\section*{Conventions and claim}

I place a shell at the origin and use active proper rotations $R$, through a right-handed angle $w$ about a unit axis $\mathbf n$. They act on functions by $(\hat Rf)(\mathbf r)=f(R^{-1}\mathbf r)$. All members of a shell carry the same radial factor $e^{-\alpha r^2}$, $\alpha>0$. Since $\hat R$ leaves it unchanged, I work with the polynomial factors.

The spherical shell consists of the $2l+1$ real solid harmonics in Racah normalisation: $S_{l0}=r^lP_l(\cos\theta)$ and, for $1\le m\le l$,
\begin{equation}
\begin{pmatrix}S_{lm}\\ S_{l,-m}\end{pmatrix}
=\sqrt{\frac{2\,(l-m)!}{(l+m)!}}\;r^lP_l^m(\cos\theta)
\begin{pmatrix}\cos m\phi\\ \sin m\phi\end{pmatrix},
\label{eq:S}
\end{equation}
where $P_l^m(u)=(1-u^2)^{m/2}\,d^mP_l/du^m$ and $P_l(1)=1$. I order the p shell as $(S_{11},S_{1,-1},S_{10})=(x,y,z)$.

The Cartesian shell consists of the monomials of degree $l$. The integral of $x^{2a}e^{-2\alpha x^2}$ over the real line is $(2a-1)!!\,(4\alpha)^{-a}\sqrt{\pi/2\alpha}$, with $(-1)!!=1$. Apart from a factor common to the shell, the normalised members are therefore
\begin{equation}
g_{abc}=\frac{x^ay^bz^c}{\sqrt{(2a-1)!!\,(2b-1)!!\,(2c-1)!!}},\qquad a+b+c=l .
\label{eq:g}
\end{equation}
With a single index for the triples $abc$, I define two matrices by
\begin{equation}
\hat RS_{lm}=\sum_{m'}S_{lm'}D_{m'm}(R),\qquad
\hat Rg_j=\sum_i g_i\,C_{ij}(R).
\label{eq:D}
\end{equation}
The matrix $C$ exists because a linear substitution preserves the degree of a homogeneous polynomial.

I will show twice that $D$ exists, is orthogonal, and equals $R$ for $l=1$. About $z$, the function $S_{l0}$ is fixed and each pair $(S_{lm},S_{l,-m})$ transforms within itself by the block
\begin{equation}
D^{(m)}=\begin{pmatrix}\cos mw&-\sin mw\\ \sin mw&\cos mw\end{pmatrix}.
\label{eq:block}
\end{equation}
For any axis, with the limit $2l+1$ understood at $w=0$,
\begin{equation}
\mathrm{tr}\,D=\frac{\sin[(2l+1)w/2]}{\sin(w/2)},
\label{eq:trace}
\end{equation}
and at every point
\begin{equation}
\sum_{m=-l}^{l}S_{lm}^2=r^{2l}.
\label{eq:sum}
\end{equation}
Finally, for each $l\ge2$ there are rotations for which $C$ is not orthogonal.

\section*{First route: harmonic polynomials and an invariant integral}

\paragraph{Closure.}
I start from the known properties that the $S_{lm}$ are homogeneous polynomials of degree $l$, solve Laplace's equation, and obey on the unit sphere
\begin{equation}
\int S_{lm}S_{lm'}\,d\Omega=\frac{4\pi}{2l+1}\,\delta_{mm'}.
\label{eq:norm}
\end{equation}
To count all such polynomials I write $h=\sum_kz^kh_k(x,y)$, with $h_k$ homogeneous of degree $l-k$. Then $\nabla^2h=0$ becomes
\begin{equation}
(k+2)(k+1)\,h_{k+2}=-(\partial_x^2+\partial_y^2)\,h_k .
\end{equation}
The $l+1$ coefficients of $h_0$ and the $l$ coefficients of $h_1$ are free and determine the rest. The space has dimension $2l+1$, so the $S_{lm}$, independent by \eqref{eq:norm}, span it. The Laplacian commutes with $\hat R$. Hence $\hat RS_{lm}$ is again harmonic and homogeneous of degree $l$, and $D$ exists. Applying \eqref{eq:D} twice gives $D(R_1R_2)=D(R_1)D(R_2)$.

\paragraph{Orthogonality.}
A rotation preserves $d\Omega$, so on the unit sphere
\begin{equation}
\delta_{mm'}=\frac{2l+1}{4\pi}\int(\hat RS_{lm})(\hat RS_{lm'})\,d\Omega
=\sum_kD_{km}D_{km'},
\end{equation}
which is $D^TD=1$.

\paragraph{The p shell and the $z$ axis.}
With $R^{-1}=R^T$ I have $\hat Rx_j=(R^T\mathbf r)_j=\sum_ix_iR_{ij}$, so $D=R$ for $l=1$. A rotation about $z$ replaces $\phi$ by $\phi-w$ in \eqref{eq:S}. This leaves $S_{l0}$ alone, and the angle-difference formulas give
\begin{equation}
\begin{aligned}
\hat RS_{lm}&=\cos mw\;S_{lm}+\sin mw\;S_{l,-m},\\
\hat RS_{l,-m}&=-\sin mw\;S_{lm}+\cos mw\;S_{l,-m}.
\end{aligned}
\end{equation}
These are the two columns of \eqref{eq:block}.

\paragraph{Trace.}
Let $Q$ be a rotation that takes the $z$ axis into $\mathbf n$. Then $R=QR_z(w)Q^{-1}$, so $D(R)$ is similar to $D(R_z(w))$ and
\begin{equation}
\mathrm{tr}\,D=1+2\sum_{m=1}^l\cos mw .
\end{equation}
I multiply by $\sin(w/2)$ and use $2\sin(w/2)\cos mw=\sin(m+\tfrac12)w-\sin(m-\tfrac12)w$. The sum telescopes to $\sin(l+\tfrac12)w$, which proves \eqref{eq:trace}.

\paragraph{Sum of squares.}
An orthogonal matrix preserves the length of the row $(S_{lm})$, so $\sum_mS_{lm}^2$ has the same value at $\mathbf r$ and at $R^{-1}\mathbf r$. I choose $R$ to put the second point on the positive $z$ axis. There $S_{l0}=r^l$, and all other members vanish through the factor $\sin^{|m|}\theta$. This proves \eqref{eq:sum}.

\paragraph{Cartesian shells.}
About $z$ I have $\hat Rx^l=(x\cos w+y\sin w)^l$. The binomial theorem and \eqref{eq:g} give the squared length of the column of $C$ that belongs to $g_{l00}$:
\begin{equation}
\Lambda_l=\sum_{k=0}^l\binom lk\rho_k\cos^{2(l-k)}w\,\sin^{2k}w,
\label{eq:length}
\end{equation}
where, by $(2k-1)!!=(2k)!/(2^kk!)$,
\begin{equation}
\rho_k=\binom lk\frac{(2l-2k-1)!!\,(2k-1)!!}{(2l-1)!!}
=\binom lk^2\bigg/\binom{2l}{2k}.
\end{equation}
If every $\rho_k$ were 1, the sum would be $(\cos^2w+\sin^2w)^l=1$. Vandermonde's identity, $\binom{2l}{2k}=\sum_j\binom lj\binom l{2k-j}$, contains $\binom lk^2$ as its term $j=k$, and contains further positive terms when $0<k<l$. Thus $\rho_0=\rho_l=1$, while $\rho_k<1$ in between. For $l\ge2$ such intermediate $k$ exist, so $\Lambda_l<1$ and $C$ is not orthogonal whenever $\sin w\cos w\ne0$.

Two dips, at $w=\pi/4$ and $3\pi/4$, appear in $\Lambda_l$ over half a turn about $z$, and they deepen with $l$: the minimum of \eqref{eq:length} is 0.833 for the Cartesian d shell, 0.700 for f and 0.604 for g. The p shell stays at 1 throughout, whereas the other curves reach 1 only at multiples of $\pi/2$, where the rotation merely permutes the monomials up to sign. The marked angle $w=2\pi/3$, that of the $C_3$ operation of NH$_3$, lies inside the second dip.

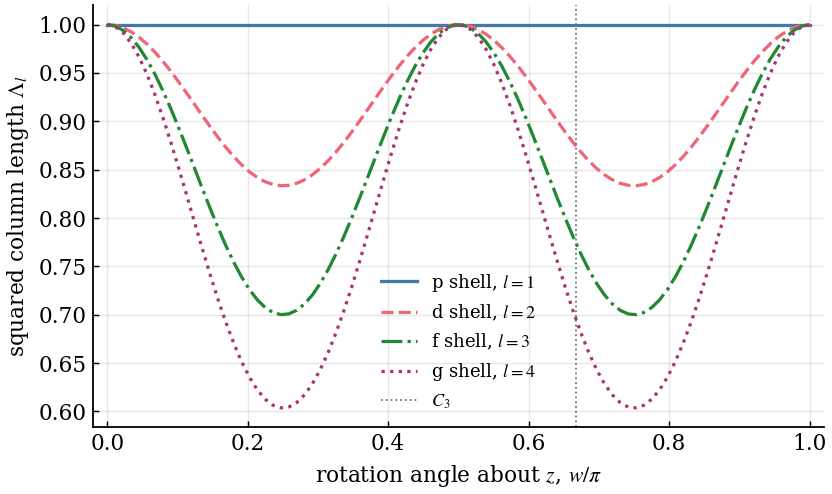

\section*{Second route: generators and ladder operators}

\paragraph{The generator.}
I write $R=e^{wW}$, where $W\mathbf v=\mathbf n\times\mathbf v$. Differentiating $f(e^{-wW}\mathbf r)$ gives
\begin{equation}
\frac{d}{dw}\hat Rf=\hat RKf,\qquad
K=-(\mathbf n\times\mathbf r)\cdot\nabla=-i\,\mathbf n\cdot\mathbf L,
\label{eq:K}
\end{equation}
with the dimensionless angular momentum $\mathbf L=-i\,\mathbf r\times\nabla$. In polar coordinates $L_z=-i\partial_\phi$ and $L_\pm=L_x\pm iL_y=e^{\pm i\phi}(\pm\partial_\theta+i\cot\theta\,\partial_\phi)$.

\paragraph{Closure and orthogonality.}
I make the unitary change of basis
\begin{equation}
f_0=S_{l0},\qquad f_{\pm m}=\frac{(\mp1)^m}{\sqrt2}\,(S_{lm}\pm iS_{l,-m}),\quad m>0 .
\end{equation}
The definition of $P_l^m$, and Legendre's equation differentiated $m-1$ times, give respectively
\begin{equation}
\begin{aligned}
(\partial_\theta-m\cot\theta)P_l^m&=-P_l^{m+1}, && m\ge0,\\
(\partial_\theta+m\cot\theta)P_l^m&=(l+m)(l-m+1)P_l^{m-1}, && m\ge1.
\end{aligned}
\label{eq:rec}
\end{equation}
Inserting the factorials of \eqref{eq:S}, and reaching negative $m$ through $f_m^*=(-1)^mf_{-m}$ and $(L_\pm f)^*=-L_\mp f^*$, I obtain
\begin{equation}
L_zf_m=mf_m,\qquad L_\pm f_m=\sqrt{(l\mp m)(l\pm m+1)}\;f_{m\pm1}.
\label{eq:ladder}
\end{equation}
The ladder stops at $m=\pm l$, so $K$ maps the shell into itself. The matrices of $L_+$ and $L_-$ are real and transposes of each other, and that of $L_z$ is real and diagonal. The matrix of $K$ is therefore anti-Hermitian, and it stays so on returning to the real basis. There it is also real, because $K$ takes real functions into real functions. With $\mathbf s$ the row of the $S_{lm}$, this means $K\mathbf s=\mathbf sA$ and $A^T=-A$.

Equation \eqref{eq:K} now reads $d(\hat R\mathbf s)/dw=(\hat R\mathbf s)A$, with $\hat R\mathbf s=\mathbf s$ at $w=0$. Its unique solution is $\hat R\mathbf s=\mathbf s\,e^{wA}$. Thus $D$ exists, and
\begin{equation}
D=e^{wA},\qquad D^TD=e^{-wA}e^{wA}=1 .
\end{equation}

\paragraph{The p shell and the $z$ axis.}
For $l=1$, $Kx_j=-(W\mathbf r)_j=\sum_ix_iW_{ij}$. Hence $A=W$ and $D=e^{wW}=R$. About $z$ the generator is $K=-\partial_\phi$, which annihilates $S_{l0}$ and gives $KS_{lm}=mS_{l,-m}$ and $KS_{l,-m}=-mS_{lm}$. Each pair has the generator block $mJ$, with
\begin{equation}
J=\begin{pmatrix}0&-1\\1&0\end{pmatrix},\qquad J^2=-1,\qquad
e^{mwJ}=\cos mw+J\sin mw .
\end{equation}
This is \eqref{eq:block}.

\paragraph{Trace.}
I find the spectrum of the Hermitian matrix $L_n=\mathbf n\cdot\mathbf L$ directly. Equation \eqref{eq:ladder} gives $\mathbf L^2=l(l+1)$ on the shell. I complete $\mathbf n$ to a right-handed orthonormal triad $(\mathbf e_1,\mathbf e_2,\mathbf n)$ and set $L'_\pm=(\mathbf e_1\pm i\mathbf e_2)\cdot\mathbf L$. The angular momentum commutation relations give
\begin{equation}
[L_n,L'_\pm]=\pm L'_\pm,\qquad L'_\mp L'_\pm=l(l+1)-L_n(L_n\pm1).
\end{equation}
Acting on a unit eigenvector with eigenvalue $\mu$, $L'_\pm$ shifts the eigenvalue by $\pm1$ and yields the squared length $l(l+1)-\mu(\mu\pm1)$. The largest eigenvalue cannot be raised, so it satisfies $\mu(\mu+1)=l(l+1)$. It is non-negative because $L_n$ is traceless, so it equals $l$. Lowering gives nonzero vectors down to $\mu=-l$, and these exhaust the $2l+1$ dimensions. Therefore
\begin{equation}
\mathrm{tr}\,D=\sum_{\mu=-l}^le^{-i\mu w}
=\frac{e^{i(l+1/2)w}-e^{-i(l+1/2)w}}{e^{iw/2}-e^{-iw/2}},
\end{equation}
which is \eqref{eq:trace}.

\paragraph{Sum of squares.}
Since $K$ is a first-order differential operator, the product rule gives
\begin{equation}
K(\mathbf s\,\mathbf s^T)=\mathbf s\,(A+A^T)\,\mathbf s^T=0
\end{equation}
for every $\mathbf n$. The vectors $\mathbf n\times\mathbf r$ span the tangent plane of the sphere through $\mathbf r$, so $\mathbf s\,\mathbf s^T$ is constant on that sphere. At $\theta=0$, definition \eqref{eq:S} fixes the constant as $r^{2l}P_l(1)^2=r^{2l}$, which is \eqref{eq:sum}.

\paragraph{Cartesian shells.}
Equation \eqref{eq:K} likewise gives $C=e^{wB}$, where $B$ is the matrix of $K$ in the basis \eqref{eq:g}. About $z$, $K=y\partial_x-x\partial_y$, so
\begin{equation}
Kx^l=l\,x^{l-1}y,\qquad K(x^{l-1}y)=-x^l+(l-1)\,x^{l-2}y^2 .
\end{equation}
Labelling $g_{l00}$ as 1 and $g_{l-1,1,0}$ as 2, I read off $B_{21}=l/\sqrt{2l-1}$ and $B_{12}=-\sqrt{2l-1}$. Then
\begin{equation}
(C^TC)_{12}=w\,(B_{12}+B_{21})+O(w^2)=-\frac{l-1}{\sqrt{2l-1}}\,w+O(w^2).
\end{equation}
For $l\ge2$ this entry is a trigonometric polynomial in $w$ that is not identically zero. Hence $C$ is non-orthogonal at all but finitely many angles in a full turn about $z$.

\section*{The nitrogen p shell in NH$_3$}

I put nitrogen at the origin and the three protons at a common distance and polar angle, with azimuths $0$, $2\pi/3$ and $4\pi/3$. The operation $C_3$ is the rotation through $w=2\pi/3$ about $z$. For $(p_x,p_y,p_z)$ on nitrogen both routes give
\begin{equation}
D=R=\begin{pmatrix}-1/2&-\sqrt3/2&0\\ \sqrt3/2&-1/2&0\\ 0&0&1\end{pmatrix},
\qquad \mathrm{tr}\,D=\frac{\sin\pi}{\sin(\pi/3)}=0 .
\end{equation}
Let $F$ be the real symmetric p block of a one-electron operator that commutes with this rotation, such as a Fock operator built from a $C_3$-invariant density matrix. Then $D^TFD=F$. The transformation turns the pair $(F_{xz},F_{yz})$ through $-w$ and the pair $(F_{xx}-F_{yy},2F_{xy})$ through $-2w$. Neither angle is a multiple of $2\pi$, so both pairs vanish: $F$ is diagonal, with $F_{xx}=F_{yy}$.

A spherical d shell on the same atom has an orthogonal $D$ with trace $-1$. For a normalised Cartesian d shell, $\rho_1=2/3$ in \eqref{eq:length}, and the $x^2$ column has the squared length $\Lambda_2=1-\tfrac23\sin^2w\cos^2w=0.875$ instead of 1.

\section*{What each route assumes}

Both routes assume a rotation about the centre of the shell, a common radial factor, and the normalisations \eqref{eq:S} and \eqref{eq:g}. The identity $D=R$ also uses the order $(x,y,z)$ and the convention \eqref{eq:D}. Multiplying all $S_{lm}$ by one constant leaves $D$ unchanged and multiplies \eqref{eq:sum} by its square. For harmonics normalised to unity on the sphere, the sum is therefore $(2l+1)r^{2l}/4\pi$.

The first route assumes that the $S_{lm}$ are harmonic polynomials obeying \eqref{eq:norm}, and that the Laplacian and $d\Omega$ are invariant. Its proofs of closure and orthogonality use $R^TR=1$ without a condition on the determinant, so they extend to improper operations. Inversion multiplies a homogeneous polynomial of degree $l$ by $(-1)^l$, which gives $D(-R)=(-1)^lD(R)$.

The second route assumes the recurrences \eqref{eq:rec}, the commutation relations of $\mathbf L$, and Euler's theorem that every proper rotation has an axis and hence the form $e^{wW}$. It uses neither Laplace's equation nor an integral over the sphere: orthogonality comes from the symmetry of the coefficients in \eqref{eq:ladder}. Since $\det e^{wW}=1$, its range is the proper rotations, which include the $C_3$ operation of NH$_3$.